Hyperfine quenching of the 2³P₀ level of a two-electron ion

1. Premises and conventions

SI units are used. The elementary charge is e > 0, m_e is the electron mass, α the fine-structure constant and a₀ the Bohr radius; μ_B and μ_N are the Bohr and nuclear magnetons. Angular momenta are in units of ħ: J for the electrons, I for the nucleus, F for their sum, with projection M. A width Γ is an energy, so a population decays as exp(−Γt/ħ) and the lifetime is τ = ħ/Γ.

P1. The nucleus is a fixed point with charge Ze, spin I > 0 and magnetic moment μ_I Î/I, where Î is the spin operator. The field of this dipole gives the hyperfine interaction H_hf. There is no external field. The radiation field couples to the electrons alone.

P2. Three odd-parity levels of the configuration 1s2p are kept: 0 = 2³P₀ with J = 0, and a = 2³P₁ and b = 2¹P₁ with J = 1. H_hf acts within this set. The energies E₀, E_a, E_b include the electron–electron interaction and the radiative shifts, but not H_hf. For k = a, b define Δ_k = E₀ − E_k.

P3. Levels a and b decay to the even-parity ground level 1¹S₀ by one electric-dipole (E1) photon, with widths Γ_a and Γ_b. Level 0 has a width Γ₀ from other channels, in which a and b take no part.

P4. Emission is treated in the rotating-wave and Markov approximations: the emission amplitudes are independent of energy, and energy integrals run over the whole real axis. This presupposes that the separations and widths of the levels feeding a channel are small against the energy released in it.

P5. The width is sought to second order in H_hf. The hyperfine matrix elements and Γ₀ are small against L, the distance from E₀ to the nearest complex energy of the J = 1 states. These complex energies are the eigenvalues of the J = 1 block of the matrix (7) below, including its off-diagonal elements. Also Γ₀ ≪ Γ_a, Γ_b.

2. Selection rules

A one-photon state has angular momentum at least 1, so one-photon decay from J = 0 to J = 0 is forbidden. With the nucleus included, level 0 and the ground level both have F = I. For I ≥ ½ the angular momenta (I, 1, I) satisfy the triangle rule, and the two parities are opposite. Conservation of F and parity therefore permits an E1 photon.

The emission operator acts on the electrons alone, so the amplitude stays zero until H_hf admixes a state with J = 1. H_hf is a scalar under joint rotations of electrons and nucleus, and conserves F and M. The problem reduces to three states with F = I and one fixed M.

3. The hyperfine matrix element

A Dirac electron in a vector potential 𝒜 has the interaction ec α_D·𝒜, where α_D is the vector of Dirac matrices. A dipole μ gives 𝒜 = (μ₀/4π) μ × r/r³. Since α_D·(μ × r) = μ·(r × α_D),

H_hf = (μ_I/I) Î·T,  T = (μ₀ec/4π) Σ (r × α_D)/r³,  (1)

with the sum over both electrons. T is an electronic vector operator of even parity. Its expectation value in a J = 0 state vanishes, so level 0 has no first-order shift.

In each J = 1 level choose a Cartesian basis |k,i⟩, i = x, y, z, which transforms like a vector. The Wigner–Eckart theorem gives

⟨k,j|T_i|0⟩ = t_k δ_ij,  (2)

with one electronic constant t_k per level. The part of H_hf|0⟩|I,M⟩ that lies in level k is then (μ_I/I) t_k Σ_i |k,i⟩ Î_i|I,M⟩. The sum has the squared norm Σ_i ⟨Î_i²⟩ = I(I+1). It has F = I and projection M, because H_hf is a scalar. The normalised state is thus

|k; F = I, M⟩ = Σ_i |k,i⟩ Î_i|I,M⟩ / √(I(I+1)),  (3)

and its coupling to level 0 is

W_k = (μ_I/I) t_k √(I(I+1)) = μ_I t_k √((I+1)/I).  (4)

W_k is independent of M. Time-reversal invariance allows phases for which the W_k and the emission amplitudes g_k below are real; these phases are used.

H_hf also has elements within the J = 1 block. They enter the eigenvalue belonging to level 0 in third order, since two factors W are needed to leave that level and return. By P5 they are dropped.

4. Elimination of the photon field

Let c_n, n = 0, a, b, be the amplitudes of the three states without photons. Let β_λ(ε) be the amplitude of the decay channel λ at total energy ε, the continuum being normalised to δ(ε − ε′). Write the emission matrix element from state n as g_λn/√(2π). With H the matrix of the energies E_n and the couplings W_k, the Schrödinger equation reads

iħ dc_n/dt = Σ_n′ H_nn′ c_n′ + Σ_λ ∫dε g_λn* β_λ(ε)/√(2π),
iħ dβ_λ/dt = ε β_λ + Σ_n g_λn c_n/√(2π).  (5)

With no photon present at t = 0, the second equation integrates to

β_λ(ε,t) = −(i/ħ) Σ_n (g_λn/√(2π)) ∫₀ᵗ dt′ exp[−iε(t − t′)/ħ] c_n(t′).

Insert this in the first. By P4 the energy integral gives 2πħ δ(t − t′). The delta function is even and sits at the end of the time interval, so it contributes with weight ½. Hence

iħ dc/dt = H_eff c,  H_eff = H − iΓ̂/2,  Γ̂_nn′ = Σ_λ g_λn* g_λn′.  (6)

Emission from a or b leaves the electrons with J = 0, so the photon takes over the vector index i of |k,i⟩, with an amplitude g_k independent of i. The nuclear factor in (3) is untouched. Both states therefore feed one and the same channel, and

Γ̂_aa = g_a² = Γ_a,  Γ̂_bb = g_b² = Γ_b,  Γ̂_ab = g_a g_b.

By P3, Γ̂₀₀ = Γ₀ and Γ̂_0k = 0. In the order 0, a, b the rows of H_eff are

( E₀ − iΓ₀/2,  W_a,  W_b )
( W_a,  E_a − iΓ_a/2,  −i g_a g_b/2 )
( W_b,  −i g_a g_b/2,  E_b − iΓ_b/2 ).  (7)

An eigenvector with eigenvalue z evolves as exp(−izt/ħ). Its energy is Re z and its width is −2 Im z.

5. One admixed level

First omit level b, and write W, Δ, Γ₁ for W_a, Δ_a, Γ_a. Put

z₀ = E₀ − iΓ₀/2,  z₁ = E_a − iΓ₁/2,  D = z₀ − z₁ = Δ + i(Γ₁ − Γ₀)/2.

The secular equation (z − z₀)(z − z₁) = W² has the roots

z± = (z₀ + z₁)/2 ± (D/2) √(1 + 4W²/D²).  (8)

With the principal square root, z₊ → z₀ as W → 0. For 4W² < |D|² the binomial series converges:

z₊ = z₀ + W²/D − W⁴/D³ + …,  z₋ = z₀ + z₁ − z₊.  (9)

The term in W⁴ is smaller in modulus than the term in W² by the factor |W/D|², and P5 gives |W| ≪ |D|. Use 1/D = D*/|D|² in the second-order term. Its real part is the shift W²Δ/|D|², and its imaginary part gives the width

Γ₊ = Γ₀ + W²(Γ₁ − Γ₀)/[Δ² + (Γ₁ − Γ₀)²/4].  (10)

For Γ₁ ≫ Γ₀ this is Γ₊ = Γ₀ + Γ_ind, with the hyperfine-induced width

Γ_ind = W²Γ₁/(Δ² + Γ₁²/4).  (11)

To see that Γ₊ governs the decay, prepare the ion in level 0. The initial conditions c₀ = 1 and iħ dc₀/dt = z₀ fix the weights of the two exponentials:

c₀(t) = [(z₊ − z₁) exp(−iz₊t/ħ) + (z₁ − z₋) exp(−iz₋t/ħ)]/(z₊ − z₋).

By (9) the second, rapidly decaying term has the weight W²/D² in lowest order. Up to relative corrections of order |W/D|², the population is exp(−Γ₊t/ħ), and the lifetime is τ = ħ/(Γ₀ + Γ_ind).

Consequences of (11):

• By (4), Γ_ind is proportional to μ_I²(I+1)/I. It is independent of M and of the sign of μ_I.

• For |Δ| ≫ Γ₁ it becomes (W/Δ)²Γ₁, the admixed probability times the width of the admixed level.

• At fixed W and Γ₁ it is largest at Δ = 0, where it has the finite value 4W²/Γ₁.

• It is even in Δ. Given W and Γ₁, the induced width fixes |Δ| = √(W²Γ₁/Γ_ind − Γ₁²/4) and leaves the sign open.

6. Two admixed levels

Return to (7), with Δ_a and Δ_b nonzero. Write the eigenvector belonging to level 0 as (1, x_a, x_b) and define its E1 emission amplitude

Q = g_a x_a + g_b x_b.

Rows a and b of the eigenvalue equation read

W_k + (E_k − z) x_k − i g_k Q/2 = 0.

The x_k are of first order in the W_k, so to this order z may be replaced by z₀. As functions of z, the x_k have their poles at the eigenvalues of the J = 1 block. Since Γ₀ ≪ L by P5, they may be expanded about z = E₀. Keep the leading term, which drops terms of order Γ₀x_k² from the width. Then

x_k = (W_k − i g_k Q/2)/Δ_k.  (12)

Multiply by g_k and sum over k. This gives Q = S − iKQ/2, so

Q = S/(1 + iK/2),  S = g_aW_a/Δ_a + g_bW_b/Δ_b,  K = Γ_a/Δ_a + Γ_b/Δ_b.  (13)

Row 0 gives the eigenvalue, and (12) turns it into

z = z₀ + W_a x_a + W_b x_b = z₀ + W_a²/Δ_a + W_b²/Δ_b − iSQ/2.

The two terms W_k²/Δ_k are real, as are S and K. The added width is therefore S Re Q, that is

Γ_ind = S²/(1 + K²/4) = |Q|².  (14)

This holds under P1–P5, up to the dropped terms of order Γ₀x_k². Setting g_b = 0 gives back (11). If |Δ_k| ≫ Γ_k for both levels, then |K| ≪ 1 and

Γ_ind = (g_aW_a/Δ_a + g_bW_b/Δ_b)²
= Γ_aW_a²/Δ_a² + Γ_bW_b²/Δ_b² + 2g_a g_b W_aW_b/(Δ_aΔ_b).  (15)

The ³P₁ and ¹P₁ amplitudes add before they are squared. The cross term comes from Γ̂_ab, that is, from the shared final state: with this element deleted from (7), rows a and b decouple and each level adds a separate term of the form (11).

Reversing the sign of a basis state k reverses both g_k and W_k, so the cross term is independent of that choice. The interference is destructive when the two terms of S have opposite signs. At S = 0 the induced width (14) vanishes.

7. A model for the couplings

Three further premises fix W_k and g_k.

M1. The nuclear moment acts on the 1s electron alone. This electron is in the Dirac ground state of the point charge Ze, and s denotes its angular momentum ½.

M2. The angular states are built from s, a p orbital and the spin of the second electron. Levels a and b are orthogonal mixtures of the triplet and singlet J = 1 states, with a mixing angle θ.

M3. Emission is described by the spin-independent dipole operator between hydrogenic Schrödinger orbitals of charge Z, at their 2p–1s frequency.

Hyperfine constant. Let u be the radial unit vector, σ the Pauli matrices and χ a unit two-spinor. In the standard representation the upper and lower components of the Dirac ground state are

ψ = (f(r)/√(4π)) (χ, iη σ·u χ),  f ∝ r^(γ−1) exp(−Zr/a₀),

where γ = √(1 − Z²α²), η = Zα/(1 + γ) and (1 + η²) ∫f²r² dr = 1. The matrices α_D join upper to lower components, so

ψ†(u × α_D)ψ = (f²/4π) iη χ†[u × σ, σ·u]χ = (f²/4π) 2η χ†(σ − u(u·σ))χ.

The average of σ − u(u·σ) over directions is 2σ/3 = 4s/3. Within the 1s doublet, (1) becomes

T = (μ₀ec/4π)(8η/3) s ∫f² dr.

For γ > ½, two integrations by parts give ∫f² dr / ∫f²r² dr = 2Z²/[a₀²γ(2γ − 1)]. Use also 2η/(1 + η²) = Zα and ecαa₀ = 2μ_B. The result is

H_hf = A Î·s,  A = (4μ₀/(3π)) (μ_I/I) μ_B Z³/[a₀³γ(2γ − 1)].  (16)

Angular factors. The two orbitals differ, so the spins can be labelled by their orbitals. Let |ξ₀⟩ be the spin singlet, |ξ_i⟩ = 2s_i|ξ₀⟩ the Cartesian triplet states and |p_i⟩ the Cartesian p orbitals. With repeated indices summed, the scalar and the two vectors are

|0⟩ = |p_j ξ_j⟩/√3,  |¹P,i⟩ = |p_i ξ₀⟩,  |³P,i⟩ = (i/√2) ε_ijl |p_j ξ_l⟩,

where the prefactor i is the imaginary unit. The Pauli product rule gives 2s_i|ξ_j⟩ = δ_ij|ξ₀⟩ + iε_ijl|ξ_l⟩, and therefore

2s_i|0⟩ = cos θ₀ |³P,i⟩ + sin θ₀ |¹P,i⟩,  cos θ₀ = √(2/3),  sin θ₀ = √(1/3).  (17)

Define the mixing angle of M2 by

|a,i⟩ = cos θ |³P,i⟩ + sin θ |¹P,i⟩,  |b,i⟩ = −sin θ |³P,i⟩ + cos θ |¹P,i⟩.

Project (17) on these states. By (2) and (16), (μ_I/I) t_a = (A/2) cos(θ₀ − θ) and (μ_I/I) t_b = (A/2) sin(θ₀ − θ). Then (4) gives

W_a = (A/2) √(I(I+1)) cos(θ₀ − θ),  W_b = (A/2) √(I(I+1)) sin(θ₀ − θ).  (18)

The value θ = 0 is LS coupling. In state 0 the p electron has j = ½, and s_i does not act on it, so θ = θ₀ is jj coupling, with a = (1s 2p_1/2) and W_b = 0.

Emission amplitudes. The one-electron E1 width is (4/3)αħω³d²/c². Here ħω = (3/8)Z²α²m_ec², and the dipole integral between the 1s and 2p_z orbitals is d = (2⁷√2/3⁵) a₀/Z. The width is thus (2/3)⁸α⁵Z⁴m_ec².

The singlet has the symmetric spatial function [1s(1)2p(2) + 2p(1)1s(2)]/√2. Each electron contributes d/√2 to its dipole element with 1s², for a total of √2 d. The width of the pure singlet is therefore

Γ_sing = 2(2/3)⁸α⁵Z⁴m_ec².  (19)

A spin-independent operator does not connect the triplet to the singlet ground level. Each g_k is then proportional to the singlet content of level k:

g_a = √Γ_sing sin θ,  g_b = √Γ_sing cos θ.  (20)

8. Numerical illustration: a model of two-electron ¹⁹⁷Au

Take Z = 79. The following are assumed parameters, and the results are those of the model:

• nuclear spin I = 1.5 and moment μ_I = 0.15 μ_N;
• separations Δ_a = 50 eV and Δ_b = −2000 eV;
• mixing angle θ = 33°, to be compared with θ₀ = 35.3°;
• lifetime without hyperfine interaction ħ/Γ₀ = 50 ps, so that Γ₀ = 1.32 × 10⁻⁵ eV.

Here γ = 0.817, which exceeds ½, and (16) gives A = 0.100 eV. From (18), W_a = 0.0969 eV and W_b = 0.00383 eV. From (19) and (20), Γ_sing = 32.1 eV, Γ_a = 9.53 eV and Γ_b = 22.6 eV.

The ratios that P4 and P5 require to be small are |Δ_b|/ħω = 0.031, |W_a|/L = 0.0019, Γ₀/L = 2.6 × 10⁻⁷ and Γ₀/Γ_a = 1.4 × 10⁻⁶. Equation (13) gives K = 0.179.

The induced rate Γ_ind/ħ is:

• level a alone, from (11): 5.386 × 10¹⁰ s⁻¹;
• both levels, from (14): 5.376 × 10¹⁰ s⁻¹;
• both levels in the limit (15): 5.419 × 10¹⁰ s⁻¹;
• the limit (15) without its cross term: 5.435 × 10¹⁰ s⁻¹.

Solving det(H_eff − z) = 0 numerically for the root near E₀ gives (−2 Im z − Γ₀)/ħ = 5.376 × 10¹⁰ s⁻¹, in agreement with (14).

The plot below shows the induced rate (14) and its limit (15) against Δ_a, with Δ_b = −2000 eV and all couplings and widths held fixed. For Δ_a ≫ Γ_a the two curves merge and fall nearly as 1/Δ_a², dropping below the rate Γ₀/ħ of the other channels at about 82 eV. Below Δ_a ≈ Γ_a/2 the limit (15) keeps growing as the separation shrinks, while (14) levels off near 4W_a²/(ħΓ_a) = 6.0 × 10¹² s⁻¹.

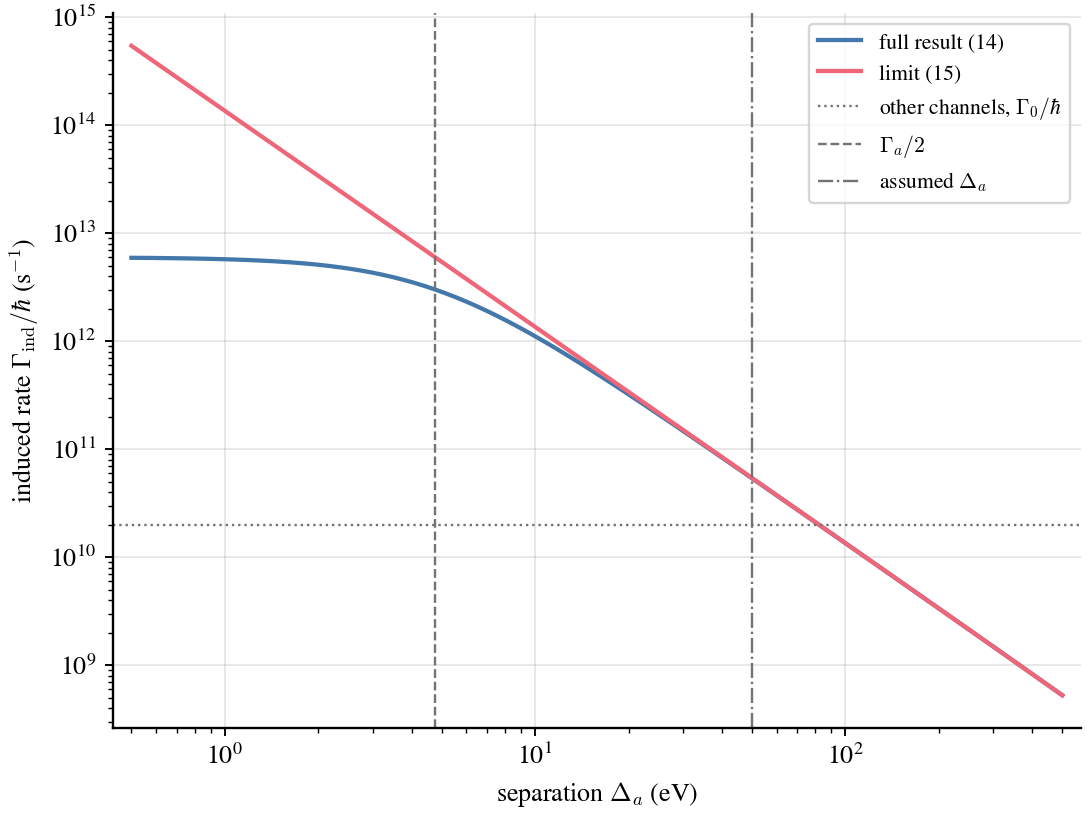

The ratio of the ¹P₁ term of S to the ³P₁ term is −0.0015. It is negative because Δ_a and Δ_b have opposite signs, so the interference is destructive. The cross term lowers (15) by 0.30 %.

With (14), the hyperfine-induced E1 photon accounts for a fraction Γ_ind/(Γ₀ + Γ_ind) = 0.73 of the decays. The lifetime of the model's 2³P₀ level falls from 50 ps to

τ = ħ/(Γ₀ + Γ_ind) = 13.6 ps.